## Steady fraction of implanted projectiles at the surface

An ion beam erodes a flat target and leaves some of its own atoms behind. The symbols are:

- $R$: fraction of incident projectiles that are reflected, meaning that they leave without coming to rest in the target.
- $Y_p$: previously implanted projectile atoms sputtered per incident ion. Reflected projectiles are not counted in $Y_p$.
- $Y_i$: target atoms of component $i$ sputtered per incident ion, with the sum $Y_t=\sum_i Y_i$. Atoms that leave inside molecules are counted one by one.
- $c_p$, $c_i$: atomic fractions in the surface layer from which sputtered atoms come, with $c_t=\sum_i c_i$ and $c_p+c_t=1$.
- $x_i$: atomic fractions of the undisturbed target, with $\sum_i x_i=1$.
- $\Phi$: incident ions per unit area.

The premises are that atoms leave by reflection and sputtering alone, that the target is thick enough to stop every projectile that is not reflected, and that no projectile atoms migrate into the undisturbed target.

### Problem 1. Two balances

Depth is measured from the receding surface. A plane at fixed depth $D$ lies in undisturbed target, below all projectile atoms. Find $Y_p$ and the ratios $Y_i/Y_t$ in the steady state.

**Solution.** Let $N_p$ be the number of projectile atoms per unit area between the surface and the plane. Each incident ion adds $1-R$ atoms on average and removes $Y_p$. None cross the plane, so

$$\frac{dN_p}{d\Phi}=1-R-Y_p .$$

In the steady state the left side vanishes, and

$$Y_p=1-R .$$

As the surface recedes, the plane moves into the target. Let $G$ target atoms enter through it per incident ion. They have the undisturbed composition, so component $i$ obeys

$$\frac{dN_i}{d\Phi}=x_iG-Y_i .$$

In the steady state $Y_i=x_iG$. Summation over $i$ gives $G=Y_t$, hence

$$Y_i=x_iY_t .$$

The sputtered target atoms therefore have the composition of the undisturbed target, whatever the composition of the surface. Neither balance uses the depth profile of the implanted atoms.

### Problem 2. From yields to surface fractions

Let $f$ be the probability that a surface projectile atom is sputtered, divided by the mean probability for a surface target atom. Find $c_p/c_t$ and $c_p$ in the steady state.

**Solution.** A partial yield is proportional to the number of surface atoms of that kind times their sputter probability. The ratio of the two yields is therefore

$$\frac{Y_p}{Y_t}=f\,\frac{c_p}{c_t}.$$

With $Y_p=1-R$ from Problem 1,

$$\boxed{\frac{c_p}{c_t}=\frac{1-R}{f\,Y_t}}$$

Substituting $c_t=1-c_p$ and solving for $c_p$ gives

$$c_p=\frac{1-R}{1-R+f\,Y_t}.$$

For $R<1$, $f>0$ and $Y_t>0$ this lies between 0 and 1. The ratio $c_p/c_t$ counts projectile atoms per target atom, while $c_p$ counts them per surface atom of any kind.

### Problem 3. The meaning of $f$ for a compound

In a compound, each component has its own sputter probability. Write $Y_p=s_pc_p$ and $Y_i=s_ic_i$, where the coefficients $s$ are proportional to the sputter probabilities per atom, and define $f_i=s_p/s_i$. Express $f$ through the $f_i$ and the undisturbed composition. Find also the share $c_i/c_t$ of each component among the surface target atoms.

**Solution.** For each component,

$$\frac{c_i}{c_p}=\frac{Y_i/s_i}{Y_p/s_p}=\frac{f_iY_i}{Y_p}=\frac{f_i\,x_i\,Y_t}{1-R},$$

where the last step uses both steady balances. Summation over $i$ gives

$$\frac{c_t}{c_p}=\frac{Y_t}{1-R}\sum_i x_if_i .$$

Comparison with the boxed result identifies

$$f=\sum_i x_if_i .$$

Division of the component equation by its sum gives the shares

$$\frac{c_i}{c_t}=\frac{x_if_i}{f}.$$

The weights in $f$ are the undisturbed fractions $x_i$, although the surface shares differ from them whenever the $f_i$ are unequal. A component with a larger $f_i$ is harder to sputter relative to the projectile. The surface share of each component is $f_i/f$ times its undisturbed fraction $x_i$, so a component is enriched among the surface target atoms if $f_i>f$ and depleted if $f_i<f$.

For $\mathrm{SiO_2}$, $x_{\mathrm{Si}}=1/3$ and $x_{\mathrm{O}}=2/3$, so

$$f=\frac{f_{\mathrm{Si}}+2f_{\mathrm{O}}}{3}.$$

### Problem 4. Approach to the steady state

Let the surface layer be well mixed and hold a constant number $N$ of atoms per unit area. All captured projectiles stop in it, and sputtered atoms come from it. The coefficients $s_p$ and $s_i$ are constant, and each exceeds $1-R$. The layer starts without projectile atoms. Find $c_p(\Phi)$, and compare the initial target yield with the steady $Y_t$.

**Solution.** To keep $N$ constant, the layer must take in

$$G=s_pc_p+\sum_i s_ic_i-(1-R)$$

target atoms per ion from below. The first two terms form a weighted mean of the coefficients, because the fractions sum to one. This mean is at least as large as the smallest coefficient, so $G>0$ throughout. Material enters from below and no projectile atoms are left behind. Their balance is

$$N\frac{dc_p}{d\Phi}=1-R-s_pc_p ,$$

and with $c_p(0)=0$ its solution is

$$c_p(\Phi)=\frac{1-R}{s_p}\left[1-\exp\left(-\frac{s_p\Phi}{N}\right)\right].$$

The limit of large $\Phi$ is $(1-R)/s_p$. Equating it to the steady fraction of Problem 2 gives

$$s_p=1-R+f\,Y_t .$$

The fluence at which $c_p$ reaches a fraction $q$ of its steady value follows as

$$\Phi_q=\frac{N}{1-R+f\,Y_t}\,\ln\frac{1}{1-q}.$$

At the start the layer has the undisturbed composition, $c_i=x_i$. With $s_i=s_p/f_i$ the initial target yield is

$$Y_t(0)=\sum_i s_ix_i=(1-R+f\,Y_t)\sum_i\frac{x_i}{f_i}.$$

This is in general different from the steady yield $Y_t$, which is the one that belongs in the boxed result.

### Problem 5. Bismuth ions on silicon dioxide

A beam of 20 keV $\mathrm{Bi^+}$ erodes a model oxide of composition $\mathrm{SiO_2}$. The assumed parameters at this energy are:

| Parameter | Assumed value |
|---|---|
| Reflected fraction $R$ | 0.02 |
| Steady yield $Y_t$, silicon plus oxygen atoms per ion | 4 |
| $f_{\mathrm{Si}}$, bismuth relative to silicon | 1.5 |
| $f_{\mathrm{O}}$, bismuth relative to oxygen | 1.2 |
| Atoms in the mixed layer, $N$ | 6 × 10¹⁶ cm$^{-2}$ |

(a) Find the steady surface composition. (b) Show how the result changes when the yield is counted differently. (c) With the premises of Problem 4, find the fluence at which the bismuth fraction reaches 0.99 of its steady value, and the error made by using the initial yield.

**Solution.** (a) The mean relative sputter probability is $f=(f_{\mathrm{Si}}+2f_{\mathrm{O}})/3=$ 1.30. The captured fraction is $1-R=$ 0.980. The boxed result then gives

$$\frac{c_{\mathrm{Bi}}}{c_{\mathrm{Si}}+c_{\mathrm{O}}}=\frac{1-R}{f\,Y_t},$$

which equals 0.188 bismuth atoms per target atom. The fractions of all surface atoms follow from Problems 2 and 3:

| Surface species | Atomic fraction |
|---|---|
| Bi | 0.159 |
| Si | 0.324 |
| O | 0.518 |

The surface ratio of oxygen to silicon is $2f_{\mathrm{O}}/f_{\mathrm{Si}}=$ 1.60, below the value 2 of the undisturbed oxide. The sputtered flux nevertheless carries two oxygen atoms per silicon atom, by Problem 1.

(b) One removed formula unit supplies three atoms, so the yield in formula units is $Y_t/3=$ 1.33. Putting this number in place of $Y_t$ while keeping $f$ would give 0.565, three times the correct ratio of bismuth to all target atoms.

The silicon yield has the same numerical value, $Y_{\mathrm{Si}}=Y_t/3$. It can be used with its own relative probability:

$$\frac{c_{\mathrm{Bi}}}{c_{\mathrm{Si}}}=\frac{1-R}{f_{\mathrm{Si}}\,Y_{\mathrm{Si}}},$$

which equals 0.490. This is the number of bismuth atoms per surface silicon atom, in agreement with the table in (a). The yield, the relative probability and the surface fraction must refer to the same set of atoms.

(c) The coefficients are $s_{\mathrm{Bi}}=1-R+fY_t=$ 6.18, $s_{\mathrm{Si}}=s_{\mathrm{Bi}}/f_{\mathrm{Si}}=$ 4.12 and $s_{\mathrm{O}}=s_{\mathrm{Bi}}/f_{\mathrm{O}}=$ 5.15. All exceed $1-R$, as Problem 4 requires. The fluence sought is

$$\Phi_q=\frac{N}{s_{\mathrm{Bi}}}\ln\frac{1}{1-q},$$

which equals 4.47 × 10¹⁶ cm$^{-2}$.

The initial target yield is $(s_{\mathrm{Si}}+2s_{\mathrm{O}})/3=$ 4.81 atoms per ion, larger than the steady yield. Inserted in the boxed result, it would give a ratio of 0.157 in place of 0.188, and so understate the bismuth content.

For this model oxide, the steady surface thus holds 15.9 atomic percent bismuth. The ion energy enters through the values of $R$, $Y_t$ and the relative sputter probabilities assigned to it.

How strongly does the steady bismuth fraction depend on the target yield and on $f$? The plot shows $c_{\mathrm{Bi}}$ against $Y_t$ at fixed $R=$ 0.02, for the model oxide with $f=$ 1.30 and for one smaller and one larger value of $f$. The fraction falls as either quantity grows, and each curve is steepest at low yields.

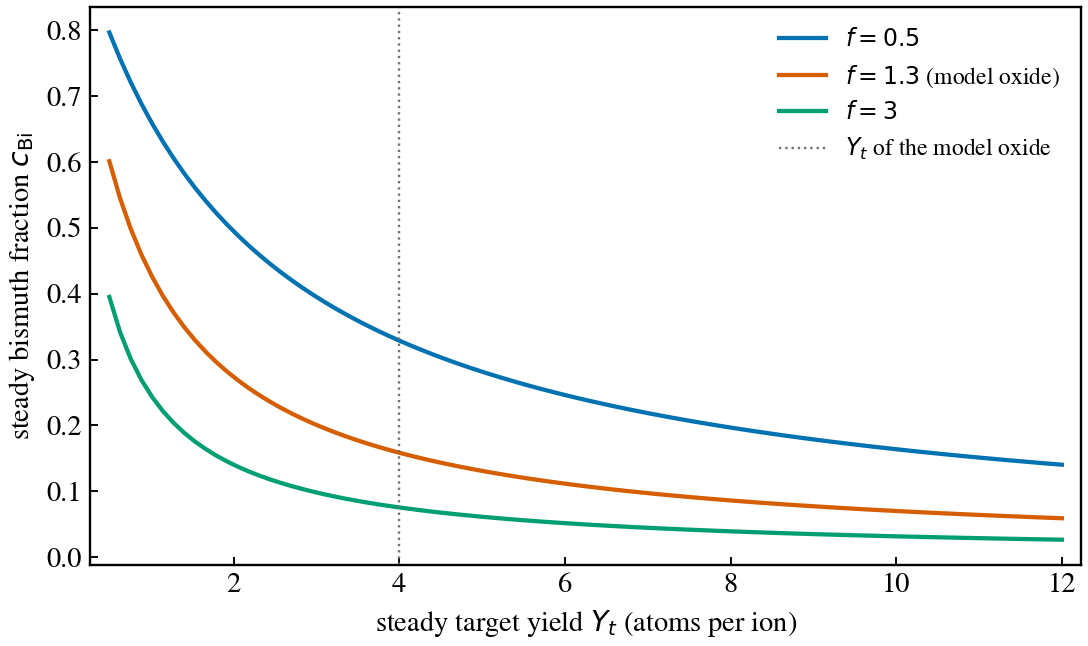

